THE PIERCE ANGLE FOR A PARALLEL RIBBON OF B⁺ IONS

A ribbon of B⁺ ions leaves a flat emitting surface and crosses a gap to an extraction plane. Inside the ribbon, the ions' own charge shapes the potential. Outside there is vacuum, and the electrodes there must hold the edge of the ribbon straight. For this, the electrode at source potential must leave the edge at 67.5° to the direction of travel. You will derive this angle twice. At each "Predict", cover the lines below and write down your answer first.

1. SETUP AND CONVENTIONS

The ions travel along +x. The emitting surface is the plane x = 0 and the extraction plane is x = d. The upper edge of the ribbon is y = 0, with the beam at y < 0 and vacuum at y > 0. Nothing depends on the third coordinate, which runs along the long side of the ribbon.

Polar coordinates are centred where the upper edge meets the emitting surface: x = r cos θ, y = r sin θ. The angle θ is measured from the direction of travel, so θ = 0 is the beam edge and θ = π/2 continues the emitting surface upward. The lower edge is treated as a mirror image, with θ again opening away from the beam.

Positive ions run down the electrostatic potential Φ. It is convenient to count the drop from the source:

U = Φ(source) − Φ.

Thus U = 0 at the source, U = V at the extraction plane, and the electric field is E = −∇Φ = +∇U.

Both derivations use these premises:

(a) The flow is steady and non-relativistic, with a single ion species of charge q and mass M, and no other charge in the gap.
(b) Ions start from rest at x = 0, where the field is zero. This is the space-charge limit.
(c) The current density J is uniform across the ribbon and falls to zero at a sharp edge that carries no surface charge.
(d) Magnetic forces are set to zero.
(e) The extraction plane lets the ions through and acts as an equipotential.

The target is a beam whose ions all move parallel to x.

Predict: what must the field component E_y be inside such a beam, and what does this demand just outside the edge?

Answer: an ion that starts from rest and keeps to a line of constant y feels no transverse force, so E_y = 0 inside. With no surface charge, E_y is continuous across the edge. The potential is continuous too. For 0 < x < d, the vacuum solution must therefore meet two conditions at y = 0:

U = the potential drop inside the beam,
∂U/∂y = 0.

The claim to be derived is

U(r, θ) = V (r/d)^(4/3) cos(4θ/3) in the vacuum,

with the source-potential electrode on θ = 3π/8 = 67.5°.

2. FIRST DERIVATION: POISSON'S EQUATION AND AN ANALYTIC FUNCTION

Step 1. Find the potential inside the beam.

Since E_y = 0, U depends on x alone inside the ribbon. Gauss's law gives U″ = ρ/ε₀, where ρ is the charge density. Energy conservation gives the speed v = √(2qU/M), and steady flow gives ρ = J/v. Together:

U″ = κ U^(−1/2), with κ = (J/ε₀) √(M/(2q)).

Predict: which factor turns both sides into derivatives that you can integrate at once?

Answer: multiply by 2U′. The left side becomes the derivative of (U′)², and the right side the derivative of 4κ U^(1/2). At x = 0 both U and U′ vanish, so the constant of integration is zero:

(U′)² = 4κ U^(1/2),
U′ = 2 κ^(1/2) U^(1/4).

The positive root is taken because the ions are accelerated forward. Separate the variables and integrate from the emitter:

∫₀^U u^(−1/4) du = (4/3) U^(3/4) = 2 κ^(1/2) x.

Hence U^(3/4) is proportional to x. Setting U = V at x = d fixes the factor:

U = V (x/d)^(4/3).

The same condition gives κ = (4/9) V^(3/2)/d², and therefore the current density

J = (4/9) ε₀ √(2q/M) V^(3/2)/d².

For a numerical case, take V = 40 kV, d = 20 mm and singly charged boron of mass 11 amu. Then J = 33.0 mA/cm². A ribbon 4 mm thick carries 13.2 mA per centimetre of its long side.

Step 2. Turn the vacuum problem into one about an analytic function.

In the vacuum U obeys Laplace's equation. Let z = x + iy and form

f(z) = ∂U/∂x − i ∂U/∂y.

Predict: why is f an analytic function of z?

Answer: check the Cauchy–Riemann equations for its real part P = ∂U/∂x and imaginary part Q = −∂U/∂y. Laplace's equation gives ∂P/∂x = ∂Q/∂y. Equality of the mixed derivatives gives ∂P/∂y = −∂Q/∂x. Both conditions hold.

The values at the beam edge are known. There ∂U/∂y = 0, and the beam potential supplies ∂U/∂x:

f(x) = (4/3) V x^(1/3)/d^(4/3), for 0 < x < d.

Step 3. Continue from the edge into the vacuum.

Extend U evenly across the line y = 0, so that U(x, −y) = U(x, y). This mirror function is a mathematical aid and differs from the potential in the beam. Because ∂U/∂y = 0 on the edge, the reflection principle makes the extended function harmonic across it. The edge segment then lies inside the region where f is analytic.

Predict: name an analytic function that has the required values on this segment. Could there be a second one?

Answer: replace x by z:

f(z) = (4/3) V z^(1/3)/d^(4/3).

Take the branch that is real and positive for positive real z. By the identity theorem, two analytic functions that agree on a segment inside a connected region agree throughout that region. There is no second choice.

Step 4. Recover the potential.

The function f is the derivative of V (z/d)^(4/3). Its real part therefore has the same gradient as U, so U can differ from it by a constant at most. On the edge both equal V (x/d)^(4/3), so the constant is zero:

U = V Re[(z/d)^(4/3)].

With z = r e^(iθ), this becomes

U = V (r/d)^(4/3) cos(4θ/3).

Step 5. Find the electrode.

Predict: the source-potential electrode is the surface U = 0. Is it curved or flat?

Answer: it is flat. The factor r^(4/3) is positive away from the corner, so U = 0 requires cos(4θ/3) = 0, whatever r is. In the upper half-plane, 0 < θ < π and the argument 4θ/3 runs from 0 to 4π/3. The cosine has one zero in that interval, at 4θ/3 = π/2. Therefore

θ = 3π/8 = 67.5°.

Seen from the emitting surface, the electrode leans downstream by π/2 − 3π/8 = π/8, or 22.5°.

Pause and test the idea.

Predict: what would the angle be if the ribbon carried so little charge that the potential in the gap were U = V x/d?

Answer: the same continuation turns a beam potential x^p, with p ≥ 1, into r^p cos(pθ). Its first zero lies at θ = π/(2p). For p = 1 this is π/2, a flat continuation of the emitter. For p = 4/3 it is 3π/8. The space charge tilts the electrode by changing the exponent.

3. SECOND DERIVATION: TRANSIT TIME AND A SERIES IN THE ANGLE

This derivation starts again from the premises. It follows one ion in time to get the beam potential. It then builds the vacuum potential from its derivatives at the edge, with real functions throughout.

Step 1. Follow an ion.

Let t be the time since the ion left the emitter. As it moves, the field E it feels changes because the ion reaches new positions:

dE/dt = v dE/dx = vρ/ε₀.

Predict: the speed v grows and the density ρ falls. What happens to dE/dt?

Answer: it stays constant, because vρ = J and J is the same at every x in steady one-dimensional flow. The field at the emitter is zero, so

E = Jt/ε₀.

The acceleration qE/M is then bt, where b = qJ/(ε₀M). Starting from rest at x = 0, two integrations give

v = bt²/2,
x = bt³/6.

Step 2. Eliminate the time.

The kinetic energy gained equals qU, so

U = Mv²/(2q) = Mb²t⁴/(8q).

Predict: U grows as t⁴ and x as t³. How does U depend on x?

Answer: t is proportional to x^(1/3), so U is proportional to x^(4/3). With U = V at x = d:

U = V (x/d)^(4/3).

The motion also gives the transit time. If v_d is the speed at the extraction plane and T the time of arrival, then v_d = bT²/2 and d = bT³/6. Dividing one by the other gives T = 3d/v_d. For the boron ribbon, v_d = √(2qV/M) = 838 km/s and T = 71.6 ns.

Step 3. Choose a variable in which to leave the edge.

The edge supplies U and its normal derivative. Laplace's equation then supplies the higher derivatives, so a Taylor series can carry the potential into the vacuum. A first idea is to expand in y at fixed x:

U(x, y) = Σ (−1)ⁿ [y^(2n)/(2n)!] ∂^(2n)U(x, 0)/∂x^(2n), summed over n = 0, 1, 2, …

Predict: can this series reach an electrode at 3π/8?

Answer: for the edge potential x^(4/3), the ratio of successive terms tends in magnitude to (y/x)² as n grows. The series diverges for y > x. But tan(3π/8) = 1 + √2, so the electrode lies at y > x, beyond its reach. A better variable is needed.

Use the angle θ, and replace the radius by s = ln(r/d). Since r ∂/∂r = ∂/∂s, Laplace's equation in polar coordinates,

∂²U/∂r² + (1/r) ∂U/∂r + (1/r²) ∂²U/∂θ² = 0,

becomes, after multiplication by r²,

∂²U/∂s² + ∂²U/∂θ² = 0.

The edge is θ = 0, where r = x. The conditions there read

U = V e^((4/3)s),
∂U/∂θ = 0.

The second follows because ∂U/∂θ = r ∂U/∂y at θ = 0.

Step 4. Find every derivative at the edge.

Predict: what are the second and third derivatives of U with respect to θ at θ = 0?

Answer: Laplace's equation trades two θ-derivatives for minus two s-derivatives. Each pair of s-derivatives of e^((4/3)s) brings a factor (4/3)². Thus

∂²U/∂θ² = −(4/3)² V e^((4/3)s).

The third derivative is −∂²/∂s² acting on ∂U/∂θ. Since ∂U/∂θ is zero all along the edge, the third derivative is zero.

Repeating the exchange gives all the rest. At θ = 0,

derivative of order 2n: (−1)ⁿ (4/3)^(2n) V e^((4/3)s),
derivative of odd order: 0.

Step 5. Sum the series.

The Taylor series at fixed r is

U = V e^((4/3)s) Σ (−1)ⁿ (4θ/3)^(2n)/(2n)!, summed over n = 0, 1, 2, …

Predict: which function is this, and for which θ does the series converge?

Answer: it is the cosine series, which converges for every θ. Restoring r through e^((4/3)s) = (r/d)^(4/3) gives

U = V (r/d)^(4/3) cos(4θ/3).

Start at θ = 0 on an arc of radius r < d and increase the angle. U falls from its edge value and first reaches zero when 4θ/3 = π/2. This happens at the same angle on every arc, so the points form a straight line from the corner:

θ = 3π/8 = 67.5°.

4. LAYING OUT THE ELECTRODES

The source-potential electrode rises from the corner along x = y/tan(3π/8) = (√2 − 1) y. At a height of 10 mm above the edge, it stands 4.14 mm downstream of the emitting surface.

The other electrode must lie on U = V. Setting the potential equal to V gives its profile:

r = d [cos(4θ/3)]^(−3/4), for 0 ≤ θ < 3π/8.

Predict: does this profile continue the extraction plane straight up, or does it bend?

Answer: write x = r cos θ along the profile and differentiate its logarithm:

(1/x) dx/dθ = tan(4θ/3) − tan θ.

This is zero at θ = 0, while dy/dθ = d there. The electrode therefore meets the beam edge at a right angle. For larger θ the difference is positive, and the electrode bends downstream. For the gap of 20 mm, its points are:

θ = 0: x = 20 mm, y = 0
θ = π/8: x = 20.6 mm, y = 8.53 mm
θ = π/4: x = 23.8 mm, y = 23.8 mm

With conductors on these two surfaces, the vacuum formula satisfies Laplace's equation and both electrode conditions. At the beam edge it joins the interior potential with continuous U and continuous E_y. Inside the ribbon the force points along x, so ions that start from rest travel in parallel lines. The beam and the electrodes are consistent with each other.

The extraction electrode bends steadily farther downstream of the plane x = d as the height above the beam edge grows. The plot shows the positions x of both electrodes against the height y, for a gap of 20 mm. The source-potential electrode is a straight line from the corner.

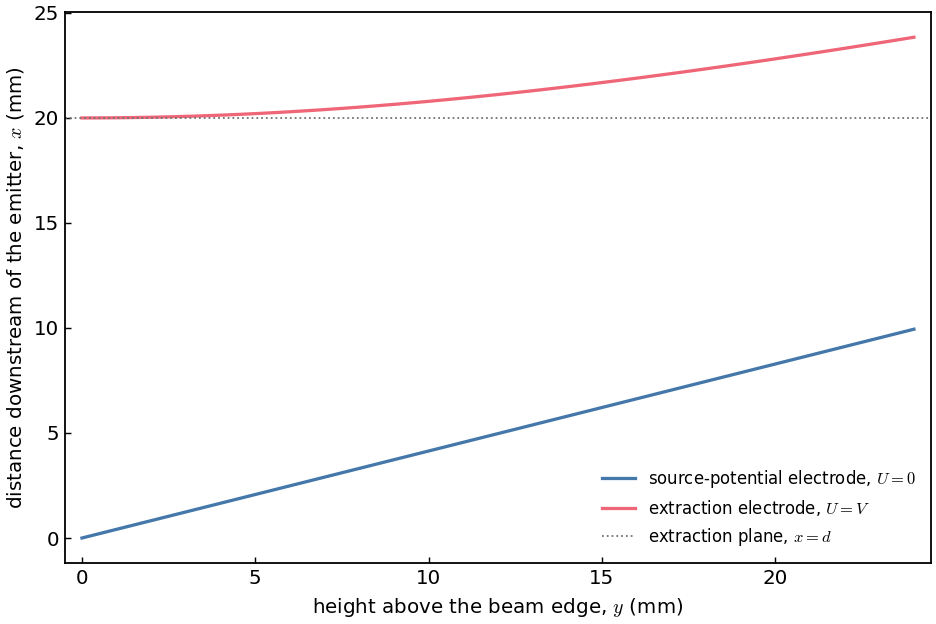

Predict: what goes wrong if the source-potential electrode simply continues the emitting surface upward, at θ = π/2?

Answer: the potential required by a parallel beam has cos(4θ/3) = cos(2π/3) = −1/2 on that plane. It demands

U = −(V/2)(r/d)^(4/3).

Since U counts downward from the source, this is a potential above that of the source. An electrode at U = 0 cannot supply it, so the flat arrangement is incompatible with the parallel beam defined by the premises.

Predict: must the angle be changed for another extraction voltage, gap or ion mass?

Answer: no, as long as the premises hold. V and d set the scale of U, and the mass enters J, but none of them appears in cos(4θ/3) = 0. The current density does change, as V^(3/2)/(d² √M).

5. WHAT EACH ROUTE ASSUMES

Both routes assume premises (a) to (e), a ribbon uniform along its long side, and a flat emitting surface at a single potential. They share the two edge conditions, which express the absence of transverse force and of surface charge.

The first route assumes in addition:

– Energy conservation gives the local speed as a function of U, so that Poisson's equation closes on U alone.
– The vacuum potential is continuously differentiable up to the open edge segment 0 < x < d. This permits the even reflection.
– The vacuum region beside that segment is connected and excludes the corner, so that the identity theorem applies and one branch of z^(1/3) serves throughout.

The second route assumes in addition:

– The flow is followed along one ion, with J constant in time and position. Energy conservation enters after the motion has been solved, to convert speed into potential.
– On each arc r < d, the vacuum potential is an analytic function of θ from the edge to the electrode. Its derivatives at the edge then determine it along the whole arc.
– Derivatives with respect to s and θ may be exchanged at the edge, which the same smoothness in both variables permits.

The first route proves that the continuation is unique by using complex analysis. The second takes analyticity in the angle as a premise and constructs the potential term by term. Under their stated premises, both place the source-potential electrode at 3π/8 to the beam.